# Holtsmark law for trajectory displacement in an extended electron beam

## Problem

A maskless wafer writer accelerates electrons through 5 kV and sends them as one wide beam along a field-free drift before the beam is split. In a model of this section the current is an assumed 0.1 mA, the beam radius an assumed 1 mm and the drift length an assumed 100 mm. Find the distribution of the stochastic transverse displacement $\mathbf w$ at the end of the drift, its scale $s_0$, and the dependence of $s_0$ on current $I$, potential $U$, radius $r$ and length $L$. Give two independent derivations and list the assumptions of each.

## Conventions and result

SI units are used; $e>0$, $m$ is the electron mass, and $U>0$ is the accelerating potential, so $mv^2=2eU$. Define $C=e/(4\pi\varepsilon_0)$. The test electron is at the origin, on the beam axis $z$. The other electrons have number density $n$ and positions $\mathbf R_j$ relative to it. Being negative, they produce the field

$$\mathbf F=C\sum_j \frac{\mathbf R_j}{R_j^3}.$$

The sum is taken over spheres centred on the test electron, whose radius then goes to infinity. The result to be proved is

$$\left\langle e^{i\mathbf q\cdot\mathbf w}\right\rangle=e^{-(qs_0)^{3/2}},\qquad s_0=\frac{F_0L^2}{4U},\qquad F_0=2\pi\left(\frac{4}{15}\right)^{2/3}\frac{e\,n^{2/3}}{4\pi\varepsilon_0},$$

where $\mathbf q$ is a transverse wave vector. The coefficient $2\pi(4/15)^{2/3}$ equals 2.603.

## Derivation A: direct average over positions

**Step A1: motion in time.** The electron enters with no transverse velocity. The pattern of neighbours is frozen in the moving frame, so the transverse acceleration $-e\mathbf F_\perp/m$ is constant during the transit time $t=L/v$. Therefore

$$\mathbf w=-\frac{1}{2}\,\frac{e\mathbf F_\perp}{m}\,\frac{L^2}{v^2}=-\frac{L^2}{4U}\mathbf F_\perp .$$

**Step A2: reduction to one integral.** Put $N$ electrons independently and uniformly into a sphere of radius $D$ and volume $\Omega=N/n$. Their contributions are independent, so the characteristic function of the field is an $N$-th power:

$$\left\langle e^{i\mathbf k\cdot\mathbf F}\right\rangle=\left[1-\frac{1}{\Omega}\int_{R<D}\left(1-e^{iC\mathbf k\cdot\mathbf R/R^3}\right)d^3R\right]^N .$$

Averaging over the directions of $\mathbf R$ turns the bracket in the integrand into $1-\sin x/x$ with $x=kC/R^2$. At large $R$ this falls as $R^{-4}$, so the integral converges as $D\to\infty$. With $N/\Omega=n$ fixed, the power tends to $e^{-Q(k)}$, where

$$Q(k)=4\pi n\int_0^\infty\left(1-\frac{\sin x}{x}\right)R^2\,dR .$$

**Step A3: the integral.** Substituting $R=(kC/x)^{1/2}$ gives

$$Q(k)=2\pi n(kC)^{3/2}J,\qquad J=\int_0^\infty\frac{x-\sin x}{x^{7/2}}\,dx .$$

Three integrations by parts, whose boundary terms vanish at both ends, give

$$J=\frac25\int_0^\infty\frac{1-\cos x}{x^{5/2}}dx=\frac{4}{15}\int_0^\infty\frac{\sin x}{x^{3/2}}dx=\frac{8}{15}\int_0^\infty\frac{\cos x}{x^{1/2}}dx=\frac{8}{15}\sqrt{\frac{\pi}{2}} .$$

Hence

$$Q(k)=\frac{4}{15}(2\pi)^{3/2}n(kC)^{3/2}=(kF_0)^{3/2},$$

with the stated $F_0$.

**Step A4: displacement.** Choose $\mathbf k=-\mathbf qL^2/(4U)$, which is transverse. Then $\mathbf k\cdot\mathbf F=\mathbf q\cdot\mathbf w$ and $kF_0=qs_0$. This proves the result.

## Derivation B: superposition, scaling and the nearest electron

This derivation obtains the exponent from a functional equation and the coefficient from the strong-field tail. The integral $J$ is not used.

**Step B1: motion along the axis.** With $z$ as independent variable, the trajectory obeys

$$\frac{d^2\mathbf w}{dz^2}=-\frac{e\mathbf F_\perp}{mv^2}=-\frac{\mathbf F_\perp}{2U}.$$

Two integrations from $z=0$, with zero initial displacement and slope, give $\mathbf w(L)=-\mathbf F_\perp L^2/(4U)$.

**Step B2: the form of the law.** Let the electrons form a Poisson pattern of density $n$. Contributions from beyond a distance $D$ have zero mean and the mean square

$$n\int_D^\infty\frac{C^2}{R^4}4\pi R^2\,dR=\frac{4\pi nC^2}{D},$$

which vanishes as $D\to\infty$. The field therefore exists as a mean-square limit of the far sum. Let $\phi_n(k)$ be its characteristic function, which is real and depends on $k=|\mathbf k|$ by isotropy.

Two properties fix its form.

- *Superposition.* The union of independent Poisson patterns with densities $n_1$ and $n_2$ is a Poisson pattern with density $n_1+n_2$, and the fields add. Thus $\phi_{n_1+n_2}(k)=\phi_{n_1}(k)\phi_{n_2}(k)$.
- *Scaling.* Measuring distances in units of $n^{-1/3}$ shows that $\phi_n(k)$ is a continuous function of the product $Cn^{2/3}k$, equal to 1 at zero.

At fixed $k$, superposition and continuity require $\phi_n(k)=e^{-a(k)n}$. Scaling then requires $a(k)\propto(Ck)^{3/2}$. So

$$\phi_n(k)=e^{-(kF_0)^{3/2}},\qquad F_0=\kappa Cn^{2/3},$$

with a number $\kappa$ still to be found.

**Step B3: the strong-field tail.** Write $F=|\mathbf F|$ and $A=\frac{4\pi}{3}nC^{3/2}$. The probability that some electron alone produces a field above $g$ is the probability that one lies within $(C/g)^{1/2}$:

$$1-e^{-Ag^{-3/2}}\to Ag^{-3/2}\qquad(g\to\infty).$$

The total field has the same tail, as follows. Take $0<\epsilon<1$ and $0<\delta<1-\epsilon$, and divide the electrons at the distance $(C/\delta f)^{1/2}$.

- The probability of two or more inner electrons is at most $A^2(\delta f)^{-3}/2$.
- The outer field $\mathbf G$ has mean square $3(\delta f)^{1/2}A$, so Chebyshev's inequality gives $P(|\mathbf G|>\epsilon f)\le3\delta^{1/2}\epsilon^{-2}f^{-3/2}A$.

Outside these two events, $F>f$ requires an electron whose own field exceeds $(1-\epsilon)f$, and it is ensured by one whose own field exceeds $(1+\epsilon)f$. Multiply the resulting bounds on $P(F>f)$ by $f^{3/2}$. Letting $f\to\infty$, then $\delta\to0$, then $\epsilon\to0$ gives

$$f^{3/2}P(F>f)\to A .$$

**Step B4: matching the coefficient.** Let $\mathbf g$ be an independent three-dimensional Gaussian vector with unit variance per component. Since $\langle e^{i\sqrt s\,\mathbf g\cdot\mathbf F}\rangle_{\mathbf g}=e^{-sF^2/2}$, averaging in either order gives

$$\left\langle1-e^{-sF^2/2}\right\rangle=\left\langle1-e^{-s^{3/4}(F_0|\mathbf g|)^{3/2}}\right\rangle .$$

Integrating by parts and setting $x=\sqrt s\,f$, the left side is

$$\int_0^\infty P\!\left(F>\frac{x}{\sqrt s}\right)x\,e^{-x^2/2}\,dx .$$

Divide both sides by $s^{3/4}$ and let $s\to0$. The function $f^{3/2}P(F>f)$ is bounded, so dominated convergence applies on the left; on the right, $1-e^{-y}\le y$ supplies the bound. The limits give

$$A\int_0^\infty x^{-1/2}e^{-x^2/2}dx=F_0^{3/2}\left\langle|\mathbf g|^{3/2}\right\rangle .$$

The two Gaussian integrals are

$$\int_0^\infty x^{-1/2}e^{-x^2/2}dx=2^{-3/4}\,\Gamma\!\left(\tfrac14\right),\qquad \left\langle|\mathbf g|^{3/2}\right\rangle=2^{3/4}\frac{\Gamma(9/4)}{\Gamma(3/2)} .$$

With $\Gamma(9/4)=\frac5{16}\Gamma(1/4)$ and $\Gamma(3/2)=\sqrt\pi/2$, the factor $\Gamma(1/4)$ cancels:

$$F_0^{3/2}=\frac{2\sqrt{2\pi}}{5}A=\frac{4}{15}(2\pi)^{3/2}nC^{3/2}.$$

This is the stated $F_0$. Inserting $\mathbf w=-\mathbf F_\perp L^2/(4U)$ into $\phi_n$ gives the displacement law again.

## Beam scaling and numerical answer

For a uniform round beam, $n=I/(\pi r^2ev)$ with $v=(2eU/m)^{1/2}$. Substitution into $s_0$ gives

$$s_0=\frac{1}{4\varepsilon_0}\left(\frac{m}{225\pi^2}\right)^{1/3}\frac{I^{2/3}L^2}{U^{4/3}r^{4/3}} .$$

The charge $e$ cancels when current and potential are held fixed.

| Quantity of the model beam | Value |
|---|---|
| Density $n$ | 4.74 × 10⁶ cm⁻³ |
| Spacing $n^{-1/3}$ | 59.5 µm |
| Field scale $F_0$ | 1.06 V/m |
| Displacement scale $s_0$ | 0.529 µm |

The scale $s_0$ is not a root-mean-square value. A finite second moment would make $1-\langle e^{i\mathbf q\cdot\mathbf w}\rangle$ of order $q^2$ at small $q$, whereas here it is of order $q^{3/2}$; the second moment is infinite.

To find the probability that the test electron on the axis is displaced by less than $b$, invert the two-dimensional Fourier transform and integrate over a disc:

$$P(|\mathbf w|<b)=b\int_0^\infty J_1(qb)\,e^{-(qs_0)^{3/2}}dq ,$$

where $J_1$ is the Bessel function. For $b=s_0$ the probability is 0.244.

Beyond $b=s_0$ the probability rises towards 1 much more slowly than for a Gaussian law, so large displacements are far more common. The curves show $P(|\mathbf w|<b)$ against $b/s_0$, a form in which the Holtsmark law is the same for every current, potential, radius and length. The Gaussian is isotropic in the transverse plane, with its width chosen to give the same probability at $b=s_0$.

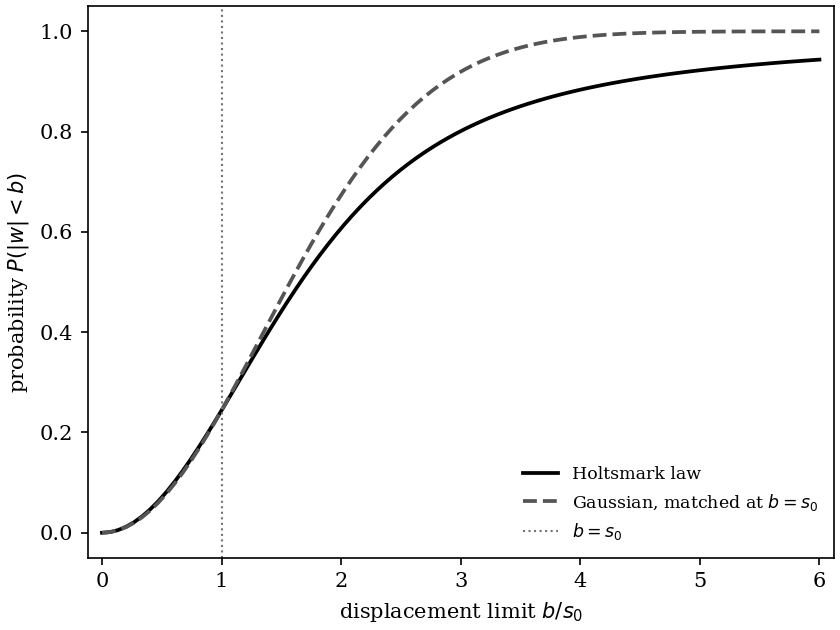

## What each route assumes

**Both routes** assume:

- nonrelativistic motion with electrostatic forces and no image charges;
- parallel entry at a common speed;
- neighbours frozen relative to the test electron during the drift;
- a long beam of constant radius and uniform density, with the test electron on its axis, where the mean transverse field vanishes by symmetry;
- replacement of this beam by an unbounded uniform medium.

**Derivation A** assumes in addition that a fixed number of electrons is placed independently and uniformly in a sphere, which then grows at fixed density. It needs neither the superposition equation nor the tail.

**Derivation B** assumes in addition a Poisson pattern, whose independent parts can be superposed. It needs the scale-free $1/R^2$ force for the exponent and the strong-field tail for the coefficient.

**Check of the unbounded medium.** For transverse $\mathbf k$, the material outside a cylinder of radius $r$ contributes to the exponent $Q$ an amount $n\int(1-\cos\mathbf k\cdot\mathbf F_1)\,d^3R$, where $\mathbf F_1=C\mathbf R/R^3$. Using $1-\cos y\le y^2/2$ and integrating over the exterior gives the upper bound $\frac{3\pi^2}{16}\,nC^2k^2/r$. Relative to $(kF_0)^{3/2}$, the bound is

$$\eta\,(kF_0)^{1/2},\qquad \eta=\frac{3\pi^2nC^2}{16\,rF_0^2}.$$

For the model beam $\eta$ is 0.0163. At $kF_0=1$ the replacement therefore changes the exponent by less than one fiftieth.

**Check of freezing.** The ratio of $s_0$ to the spacing $n^{-1/3}$ is 0.00888 in the model. A displacement of size $s_0$ is thus less than one hundredth of the spacing.